GAUGE COVARIANCE: INFERRING MASS AND GAUGE FROM A WAVE-PACKET RUN

1. Premises and conventions

We use SI units and a nonrelativistic, spinless particle of mass m and charge q. For an electron q = −e, with e > 0. The electromagnetic field is classical and is described by real potentials φ and A, with E = −∇φ − ∂A/∂t and B = ∇ × A. With the canonical momentum p = −iħ∇, the Schrödinger equation is

   iħ ∂ψ/∂t = Hψ,   H = (p − qA)²/(2m) + qφ.   (1)

States are normalised, smooth, and decay fast enough for the expectation values below to exist and for surface terms to vanish. We call Π = p − qA the kinetic momentum and K = H − qφ = Π²/(2m) the kinetic energy.

2. Local phase invariance

Let χ(r, t) be a real, smooth, single-valued function, and change the phase of the state point by point:

   ψ′ = Uψ,   U = exp(iqχ/ħ).   (2)

A prime marks a quantity in the new gauge. The density |ψ|² is unchanged, but ordinary derivatives pick up an extra term:

   ∇ψ′ = U[∇ + (iq/ħ)∇χ]ψ,
   ∂ψ′/∂t = U[∂/∂t + (iq/ħ)∂χ/∂t]ψ.

Define the covariant derivatives D = ∇ − (iq/ħ)A and Dₜ = ∂/∂t + (iq/ħ)φ. In terms of them, (1) reads

   iħ Dₜψ = −(ħ²/2m) D²ψ.   (3)

If D′ and Dₜ′ are built from new potentials A′ and φ′, then

   D′ψ′ = U[D + (iq/ħ)(A + ∇χ − A′)]ψ,
   Dₜ′ψ′ = U[Dₜ + (iq/ħ)(φ′ − φ + ∂χ/∂t)]ψ.

The extra terms vanish when

   A′ = A + ∇χ,   φ′ = φ − ∂χ/∂t.   (4)

Then D′(Uψ) = U Dψ for every ψ, and applying this twice gives D′²(Uψ) = U D²ψ. Both sides of (3) acquire the same factor U, so ψ′ solves the equation with the new potentials whenever ψ solves it with the old ones. This is gauge covariance. The fields are unchanged by (4): the curl of a gradient vanishes, and the two mixed derivatives of χ cancel in E.

3. Which expectation values depend on the gauge

Differentiating (2) in time and using (1) gives iħ ∂ψ′/∂t = H′ψ′, with

   H′ = UHU† + iħ(∂U/∂t)U† = UHU† − q ∂χ/∂t.   (5)

Since UpU† = p − q∇χ, this equals (p − qA′)²/(2m) + qφ′, in agreement with section 2.

An operator whose form O′ in the new gauge equals UOU† has the same expectation value in both gauges, because ⟨Uψ|UOU†|Uψ⟩ = ⟨ψ|O|ψ⟩. The position r commutes with U and meets this condition. So does the kinetic momentum, since UΠU† = p − q∇χ − qA = Π′, and with it K = H − qφ.

The canonical momentum is −iħ∇ in both gauges, and H carries the additional term in (5). Their expectation values shift:

   ⟨p⟩′ = ⟨p⟩ + q⟨∇χ⟩,   ⟨H⟩′ = ⟨H⟩ − q⟨∂χ/∂t⟩.   (6)

Thus ⟨r⟩, ⟨Π⟩ and ⟨K⟩ are gauge independent, while ⟨p⟩ responds to the spatial variation of χ and ⟨H⟩ to its time variation.

4. The model: an electron in a uniform field

Our system is a conduction electron in a model semiconductor. We assume one parabolic band, so that (1) holds with an effective mass m, and one-dimensional motion along x without scattering or boundaries. A constant, uniform field E = 1.0 × 10⁵ V/m points along +x.

In the scalar gauge, φ = −Ex and A = 0. Transforming with χ = (A₀ − λEt)x, where A₀ and λ are constants, gives a family of gauges:

   A = A₀ − λEt,   φ = −(1 − λ)Ex.   (7)

Each member has the field (1 − λ)E + λE = E. With A₀ = 0, the choice λ = 0 is the scalar gauge and λ = 1 is the temporal gauge, in which φ = 0.

Ehrenfest's theorem states that d⟨O⟩/dt = (i/ħ)⟨[H, O]⟩ + ⟨∂O/∂t⟩. For O = x it gives d⟨x⟩/dt = ⟨Π⟩/m. For O = Π the commutator contributes (1 − λ)qE and the explicit time dependence contributes λqE, so d⟨Π⟩/dt = qE. In the same way d⟨Π²⟩/dt = 2qE⟨Π⟩. It follows that the momentum spread w, defined by w² = ⟨Π²⟩ − ⟨Π⟩², is constant, and that d⟨K⟩/dt = qE d⟨x⟩/dt.

Let x₀, v and K₀ be the mean position, velocity and kinetic energy at t = 0. Integrating, and using p = Π + qA and H = K + qφ, we obtain for a packet of any shape

   ⟨x⟩ = x₀ + vt + at²/2,   a = qE/m,   (8)
   ⟨p⟩ = mv + qA₀ + (1 − λ)qEt,   (9)
   ⟨H⟩ = K₀ − qEx₀ + λqE⟨x⟩,   (10)
   K₀ = mv²/2 + w²/(2m).   (11)

The trajectory (8) contains neither λ nor A₀. The scalar gauge conserves ⟨H⟩, and the temporal gauge conserves ⟨p⟩.

5. The data

The table was made for this exercise and rounded as the output of a run would be. It lists ⟨x⟩, k = ⟨p⟩/ħ and ε = ⟨H⟩ at the times −τ, 0 and +τ, with τ = 1 ps. Subscripts −, 0 and + label the three rows.

   t = −τ:   ⟨x⟩ = 45 nm,   k = 0.173 nm⁻¹,   ε = 3.59 meV
   t = 0:    ⟨x⟩ = 30 nm,   k = 0.074 nm⁻¹,   ε = 4.11 meV
   t = +τ:   ⟨x⟩ = −55 nm,   k = −0.024 nm⁻¹,   ε = 7.09 meV

The rounding steps are 1 nm, 0.001 nm⁻¹ and 0.01 meV. We take E and τ as free of error, and we are told that the run used some member of the family (7). The task is to find the mass m, the state parameters x₀, v and w, and the gauge parameters λ and A₀.

6. Inversion

Step 1: the trajectory. The middle row gives x₀ directly. Differences of (8) give

   v = (x₊ − x₋)/(2τ) = -50.0 nm/ps,
   a = (x₊ − 2x₀ + x₋)/τ² = -70.0 nm/ps².

Hence m = qE/a = 0.251 mₑ, where mₑ is the free-electron mass. This step needs no knowledge of the gauge.

Step 2: the gauge. By (9), k is linear in t. The least-squares line through the three points has the intercept and slope

   κ = (k₋ + k₀ + k₊)/3 = 0.0743 nm⁻¹,
   b = (k₊ − k₋)/(2τ) = -0.0985 nm⁻¹ ps⁻¹.

Comparison with (9) gives

   λ = 1 − ħb/(qE) = 0.3517,
   A₀ = (ħκ − mv)/q = −1.204 × 10⁻⁷ V s/m.

The run therefore used neither the scalar nor the temporal gauge. At t = 0 the canonical momentum is positive while the packet moves towards negative x; the term qA₀ accounts for the opposite signs.

Step 3: the spread. Removing the potential term from the middle energy gives

   K₀ = ε₀ + (1 − λ)qEx₀ = ε₀ + ħbx₀ = 2.16 meV.

The mean motion carries T = mv²/2 = 1.79 meV. By (11) the remainder, S = K₀ − T = 0.38 meV, belongs to the spread. Thus w = √(2mS), and w/ħ = 0.0500 nm⁻¹.

7. How the errors carry through

We model the nine rounding errors as independent, each distributed uniformly over one step d, and propagate them to first order. Below, δ denotes a deviation and σ a standard error. The mean of u² over −d/2 < u < d/2 is d²/12, so a single entry has σ = d/√12:

   σ(x) = 0.29 nm,   σ(k) = 2.9 × 10⁻⁴ nm⁻¹,   σ(ε) = 0.0029 meV.

The quantities v, a, κ and b are linear in the data. The variance of each is the sum of its squared coefficients times the variance of an entry:

   σ(v) = σ(x)/(√2 τ),   σ(a) = √6 σ(x)/τ²,
   σ(κ) = σ(k)/√3,   σ(b) = σ(k)/(√2 τ).

Covariances follow from products of coefficients. The pattern (−1, 0, 1) is orthogonal to (1, −2, 1), to (1, 1, 1) and to (0, 1, 0). So v is uncorrelated with a and x₀, and b is uncorrelated with κ. The middle position enters a with the weight −2/τ², which gives

   cov(x₀, a) = −2σ(x)²/τ².   (12)

Mass and λ. From m = qE/a we have δm/m = −δa/a, and from step 2 we have δλ = −ħ δb/(qE). Therefore

   σ(m)/m = √6 σ(x)/(|a|τ²),   σ(λ) = ħσ(k)/(√2 eEτ).

At fixed rounding steps, σ(m) falls as 1/τ² and σ(λ) as 1/τ.

Offset. The deviation q δA₀ = ħ δκ − m δv + mv δa/a has three uncorrelated terms, so

   e²σ(A₀)² = ħ²σ(κ)² + m²σ(v)² + (mv/a)²σ(a)².

Spread. Varying S = ε₀ + ħbx₀ − qEv²/(2a) gives

   δS = δε₀ + ħx₀ δb + ħb δx₀ − mv δv + T δa/a.

From w² = 2mS we have 2δw/w = δS/S − δa/a. With the abbreviation g = (T − S)/a, these combine to

   2S δw/w = δε₀ + ħx₀ δb + ħb δx₀ − mv δv + g δa.

Squaring and averaging, with (12) for the one correlated pair, yields

   [2Sσ(w)/w]² = σ(ε)² + (ħx₀)²σ(b)² + (ħb)²σ(x)² + (mv)²σ(v)² + g²σ(a)² − 4ħbg σ(x)²/τ².

For these data the last term is negative, and dropping it would overstate σ(w) by a factor of 1.5. The inferred parameters, with their standard errors, are

   x₀ = 30.0 ± 0.3 nm
   v = -50.0 ± 0.2 nm/ps
   m/mₑ = 0.2513 ± 0.0025
   w/ħ = 0.0500 ± 0.0012 nm⁻¹
   λ = 0.3517 ± 0.0013
   A₀ = −1.204 × 10⁻⁷ ± 8 × 10⁻¹⁰ V s/m

8. Consistency checks

Equation (9) requires k₊ − 2k₀ + k₋ = 0. The data give 0.001 nm⁻¹ with a standard error √6 σ(k) = 0.0007 nm⁻¹, which is within two standard errors of zero.

The outer energies have not been used so far. By (10) they give a second estimate of λ:

   λ₂ = (ε₊ − ε₋)/[qE(x₊ − x₋)] = 0.3500.

Varying numerator and denominator gives

   σ(λ₂) = √2 √[σ(ε)² + (λ₂qE)²σ(x)²]/(eE|x₊ − x₋|) = 0.0015.

The two estimates share no data, so their variances add. Their difference is λ − λ₂ = 0.0017 ± 0.0020, within one standard error of zero.

Equivalently, (9) and (10) split the force qE into a part ħb = (1 − λ)qE and a part (ε₊ − ε₋)/(x₊ − x₋) = λqE, whose sum is independent of λ. Dividing the sum by q returns a field of 9.98 × 10⁴ ± 200 V/m from the table alone.

The table was generated from (8)–(11) with the assumed model parameters m = 0.25 mₑ, x₀ = 30 nm, v = −50 nm/ps, w/ħ = 0.05 nm⁻¹, λ = 0.35 and A₀ = −1.2 × 10⁻⁷ V s/m. Each inferred value lies within two standard errors of its generating value.

9. The same state in three gauges

At t = +τ the inferred parameters give ⟨Π⟩/ħ = -0.260 nm⁻¹ and ⟨K⟩ = 10.7 meV in every gauge. The gauge-dependent quantities follow from (9) and (10):

   scalar gauge:     k = -0.260 nm⁻¹,   ε = 5.2 meV
   gauge of the run: k = -0.024 nm⁻¹,   ε = 7.1 meV
   temporal gauge:   k = -0.109 nm⁻¹,   ε = 10.7 meV

Mistaking ⟨p⟩ for mass times velocity would lead to the mass ħb/a = (1 − λ)m = 0.163 mₑ. This bias comes from the gauge and persists with unrounded data.

One and the same motion gives three different straight lines when k = ⟨p⟩/ħ from (9) is plotted against time with the inferred m and v. The line of the scalar gauge coincides with the gauge-independent ⟨Π⟩/ħ, while that of the temporal gauge is flat. The data follow a third line, which lies qA₀/ħ = 0.183 nm⁻¹ above ⟨Π⟩/ħ at t = 0 and has only 1 − λ = 0.65 times its slope, the same factor that biases the mass.

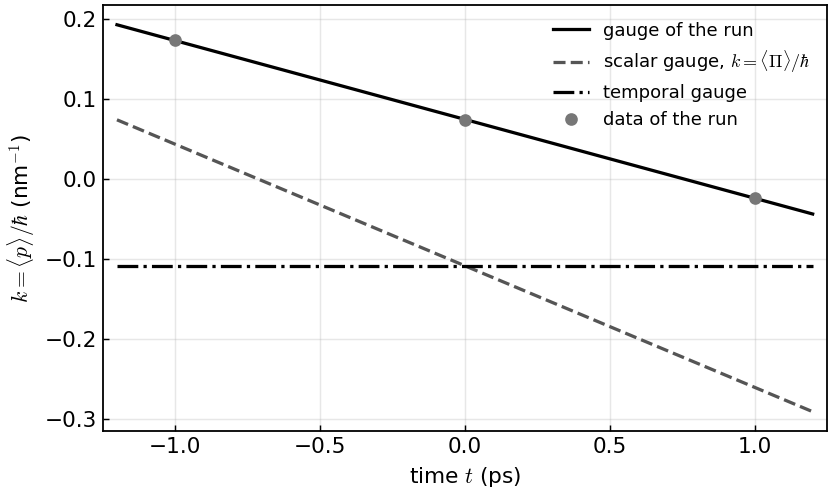

The value of w rests on the premise, contained in (7), that φ vanishes at x = 0. Adding −φ₀t to χ, with constant φ₀, raises φ by φ₀ and, by (6), adds qφ₀ to every ε while leaving ⟨x⟩ and k unchanged. The estimates of m, v, λ, λ₂ and A₀ are unaffected, but step 3 would return K₀ + qφ₀ in place of K₀. To obtain the kinetic energy from ⟨H⟩, the zero of the potential must therefore be recorded along with the run.